The Coulomb integral of 1s² and the first-order ground-state energy of a two-electron ion

1. Premises and units

A two-electron ion consists of a nucleus of charge +Ze and two electrons of charge −e, where e is the elementary charge. We calculate its ground-state energy to first order in the repulsion between the electrons, and from it the energy needed to remove one electron. The derivation rests on four premises.

(a) The nucleus is a point charge of infinite mass, fixed at the origin.

(b) The electrons obey the nonrelativistic Schrödinger equation with Coulomb forces. The Hamiltonian contains no spin-dependent term and no external field.

(c) The wavefunction changes sign when the positions and spins of the two electrons are exchanged (the Pauli principle).

(d) The energy and the wavefunction are expanded in powers of the strength of the repulsion, and the energy series is cut after the linear term.

We use atomic units. With mₑ the electron mass, lengths are measured in the Bohr radius a₀ = 4πε₀ħ²/(mₑe²) = 0.05292 nm, and energies in the hartree Eₕ = e²/(4πε₀a₀) = 27.211 eV. Two electrons a distance r apart then have the potential energy 1/r. The energy is zero when all three particles are at rest and infinitely far apart.

Let r₁ and r₂ be the distances of the electrons from the nucleus, and r₁₂ their distance from each other. By (a) and (b), the Hamiltonian is

H = H₀ + V,   H₀ = h₁ + h₂,   V = 1/r₁₂,   (1)

where hᵢ = −½∇ᵢ² − Z/rᵢ is the kinetic energy of electron i plus its potential energy in the field of the nucleus.

The radial integrals below reduce to two formulas, which follow from integration by parts for b > 0:

∫ᵣ^∞ s exp(−bs) ds = (r/b + 1/b²) exp(−br),   (2)

∫ᵣ^∞ s² exp(−bs) ds = (r²/b + 2r/b² + 2/b³) exp(−br).   (3)

Setting the lower limit to zero gives

∫₀^∞ s exp(−bs) ds = 1/b²,   ∫₀^∞ s² exp(−bs) ds = 2/b³.   (4)

2. The ion without repulsion

With V left out, each electron moves independently in the field of the nucleus. The bound levels of this hydrogenic problem are −Z²/(2n²), with n = 1, 2, 3, … The lowest level has a single orbital, called 1s:

φ(r) = √(Z³/π) exp(−Zr).   (5)

To verify its energy, use the Laplacian of a spherically symmetric function, ∇²φ = (1/r) d²(rφ)/dr². For the orbital (5) this equals (Z² − 2Z/r)φ, so that

hφ = (−Z²/2 + Z/r − Z/r)φ = −(Z²/2)φ.

The probability density of the electron, its "cloud", is ρ(r) = φ(r)². The probability of finding the electron between the radii r and r + dr is P(r) dr, with

P(r) = 4πr²ρ(r) = 4Z³r² exp(−2Zr).   (6)

By (4) with b = 2Z, the integral of P over all radii is 4Z³ × 2/(2Z)³ = 1, so the orbital is normalised. The derivative of P vanishes at r = 1/Z, which is the most probable radius.

The lowest energy of H₀ is reached with both electrons in φ, the configuration 1s². The product φ(r₁)φ(r₂) is symmetric under exchange, so premise (c) requires an antisymmetric spin function. Two spins of ½ have one such function, the singlet χ = (↑↓ − ↓↑)/√2, in which the first arrow belongs to electron 1. The unperturbed ground state is therefore nondegenerate. Its wavefunction and energy are

Ψ₀ = φ(r₁)φ(r₂)χ,   (7)

E₀ = 2 × (−Z²/2) = −Z².   (8)

3. The repulsion to first order

Write the Hamiltonian as H₀ + λV, where λ counts the powers of the repulsion and is set to 1 at the end. Following (d), insert the series Ψ₀ + λΨ₁ + … and E₀ + λE₁ + … for the wavefunction and the energy into the Schrödinger equation. The terms linear in λ give

(H₀ − E₀)Ψ₁ = (E₁ − V)Ψ₀.   (9)

Take the scalar product of both sides with Ψ₀. The left side vanishes, because H₀ is Hermitian and H₀Ψ₀ = E₀Ψ₀. Since Ψ₀ is normalised, the right side gives E₁ = ⟨Ψ₀|V|Ψ₀⟩, the mean of 1/r₁₂ in the unperturbed state. The operator V does not act on spin, so the spin function contributes a factor 1, and

E₁ = J = ⟨1/r₁₂⟩ = ∬ ρ(r₁)ρ(r₂) (1/r₁₂) d³r₁ d³r₂.   (10)

This is the Coulomb integral J, the electrostatic interaction energy of two clouds that each hold one electron. It carries no factor ½, because V counts the one pair of electrons once.

A change of scale identifies the expansion parameter. Multiply all coordinates by Z, so that x₁ = Zr₁, x₂ = Zr₂ and x₁₂ = Zr₁₂. With the Laplacians now taken in the scaled coordinates, (1) becomes

H = Z² [−½∇₁² − 1/x₁ − ½∇₂² − 1/x₂ + (1/Z)(1/x₁₂)].   (11)

Inside the bracket, Z appears in one place, as the factor 1/Z of the repulsion. The term of order k in the energy is therefore proportional to Z²(1/Z)ᵏ. Premise (d) keeps the terms in Z² and Z, and the first term it drops is independent of Z.

4. The potential of one electron cloud

We do the six-dimensional integral (10) in two stages. The integral over electron 2 defines

U(r₁) = ∫ ρ(r₂) (1/r₁₂) d³r₂.   (12)

By this convention U is the potential energy of one electron, held at a fixed point, in the cloud of the other, and it is positive. The electrostatic potential of the negatively charged cloud is −U in atomic units.

Write r for r₁ and s for r₂, and let μ be the cosine of the angle between the two position vectors. The law of cosines gives r₁₂ = √(r² + s² − 2rsμ). As ρ does not depend on direction, we need the average of 1/r₁₂ over the directions of electron 2, which is half its integral over μ from −1 to 1. An antiderivative of 1/r₁₂ with respect to μ is −r₁₂/(rs), so

½ ∫₋₁¹ dμ/r₁₂ = (r + s − |r − s|)/(2rs) = 1/max(r, s).   (13)

Thus a shell of radius s < r acts as if its charge sat at the nucleus and contributes in proportion to 1/r. A shell of radius s > r contributes in proportion to 1/s, wherever the point lies inside it. Adding the shells with their weights P(s) ds gives

U(r) = Q(r)/r + W(r),   (14)

where Q(r) = ∫₀^r P(s) ds is the fraction of the cloud inside r, and W(r) = ∫ᵣ^∞ [P(s)/s] ds is the contribution of the outer shells.

The fraction inside is 1 minus the fraction outside. Equation (3) with b = 2Z therefore gives

Q(r) = 1 − (1 + 2Zr + 2Z²r²) exp(−2Zr).   (15)

Equation (2) with the same b gives

W(r) = (Z + 2Z²r) exp(−2Zr).   (16)

In the sum (14), the coefficient of the exponential is −1/r − 2Z − 2Z²r + Z + 2Z²r. The terms in Z²r cancel, leaving

U(r) = 1/r − (Z + 1/r) exp(−2Zr).   (17)

Far from the nucleus the exponential dies away and rU tends to 1, as for a point charge. Near the nucleus, expanding the exponential shows that the two terms in 1/r cancel and that U tends to the finite value Z.

Equation (17) joins these two limits smoothly, as the logarithmic plot of U/Z against Zr shows; in these variables the curves are the same for every Z. Well inside the cloud the inner shells contribute little, through Q/r, and the outer shells hold U near Z, whereas far outside both U and Q/r merge with the point-charge value 1/r. At the most probable radius, Zr = 1, U is 73 % of the point-charge value.

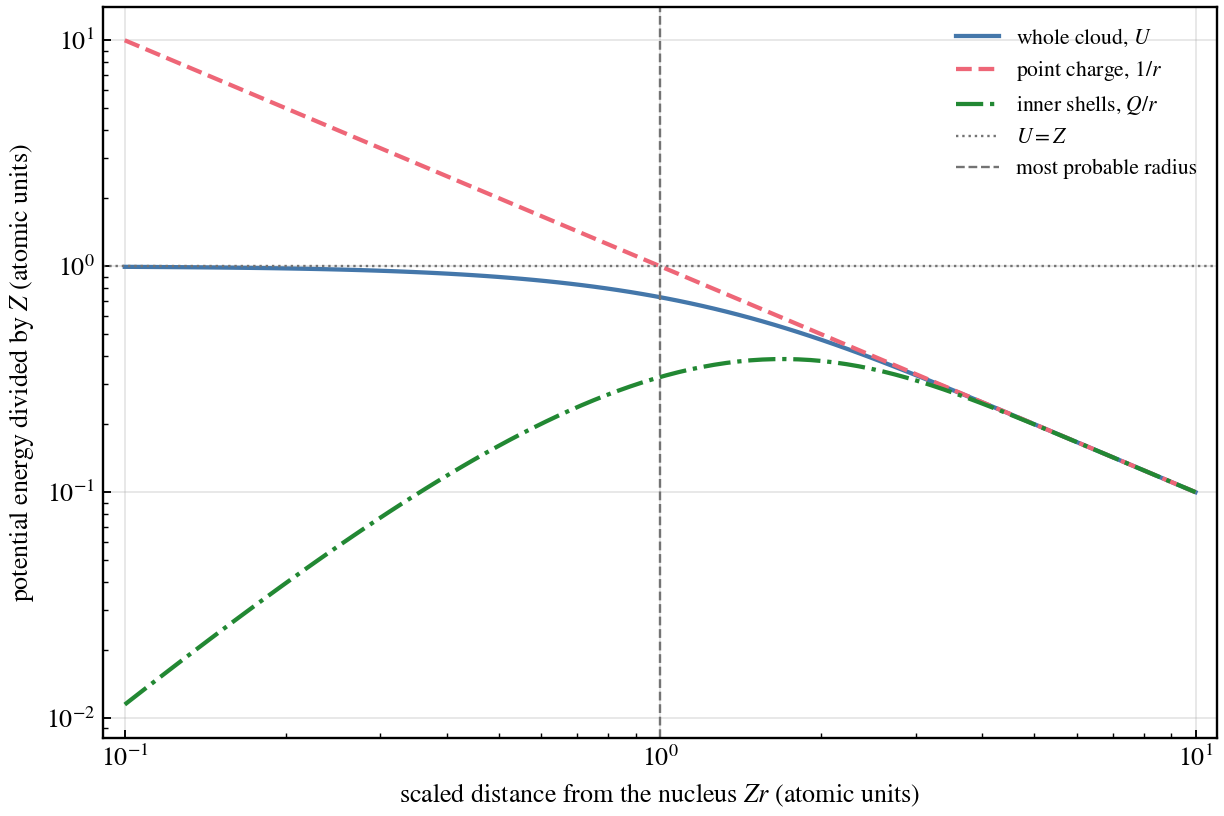

Poisson's equation, which here reads ∇²U = −4πρ, provides a check. From (17), rU = 1 − (1 + Zr) exp(−2Zr). Its first derivative is (Z + 2Z²r) exp(−2Zr), and its second derivative is −4Z³r exp(−2Zr). Division by r gives ∇²U = −4Z³ exp(−2Zr), which is −4πρ.

5. The Coulomb integral

The second stage averages U over the cloud of electron 1. Inserting (6) and (17) into J = ∫₀^∞ P(r)U(r) dr produces three integrals, each of the form (4):

4Z³ ∫₀^∞ r exp(−2Zr) dr = 4Z³/(2Z)² = Z,

−4Z⁴ ∫₀^∞ r² exp(−4Zr) dr = −8Z⁴/(4Z)³ = −Z/8,

−4Z³ ∫₀^∞ r exp(−4Zr) dr = −4Z³/(4Z)² = −Z/4.

Their sum is

J = ⟨1/r₁₂⟩ = Z − Z/8 − Z/4 = 5Z/8.   (18)

The first term, Z, is the repulsion that would result if the other electron were concentrated at the nucleus. Spreading that electron over its cloud lowers the repulsion by 3Z/8.

6. Ground-state energy and ionisation energy

Adding (18) to (8) gives the ground-state energy under premises (a) to (d), in hartrees:

E = E₀ + J = −Z² + 5Z/8.   (19)

The ionisation energy I is the least energy needed to take one electron to infinity. In the final state that electron is at rest with zero energy, and the other occupies the 1s orbital with energy −Z²/2. Subtracting the initial energy from the final energy gives

I = −Z²/2 − E = Z²/2 − 5Z/8.   (20)

These results also set bounds that do not depend on premise (d). Let E* be the lowest energy of the full Hamiltonian H, and I* = −Z²/2 − E* the corresponding ionisation energy. The value (19) equals ⟨Ψ₀|H|Ψ₀⟩. By the variational theorem, the mean of H in a normalised antisymmetric state cannot lie below E*, so E* ≤ E. Since V is positive, the mean of H in any state is at least the mean of H₀, so E* ≥ −Z². Together these give

Z²/2 − 5Z/8 ≤ I* ≤ Z²/2.   (21)

The lower bound is positive for Z > 5/4. Under premises (a) to (c), a two-electron ion with Z ≥ 2 is therefore stable against the loss of an electron. For H⁻, with Z = 1, the lower bound is −1/8, and (21) leaves the question of binding open.

7. Numerical illustration: O⁶⁺

The ion O⁶⁺ is an oxygen nucleus, Z = 8, with two electrons. The most probable radius of its unperturbed 1s orbital is a₀/Z = 0.00661 nm. By (15), a fraction 0.323 of each cloud lies inside this radius. By (17), an electron at this radius has a potential energy of 158.8 eV in the cloud of the other, compared with 217.7 eV for a point charge −e at the nucleus.

The energies follow from (8) and (18) to (20):

Energy without repulsion: E₀ = -64.0 Eₕ = -1741.5 eV.

Coulomb integral: J = 5.0 Eₕ = 136.1 eV.

First-order ground-state energy: E = -59.0 Eₕ = -1605.5 eV.

Energy of the remaining ion O⁷⁺: −Z²/2 = -32.0 Eₕ = -870.8 eV.

First-order ionisation energy: I = 27.0 Eₕ = 734.7 eV.

The repulsion cancels a fraction 5/(8Z) of the unperturbed total binding energy, here 7.8 %. It lowers the ionisation energy from Z²/2 by a fraction 5/(4Z), here 15.6 %. By (21), the model defined by premises (a) to (c) requires at least 734.7 eV and at most 870.8 eV for the step O⁶⁺ → O⁷⁺ + e⁻.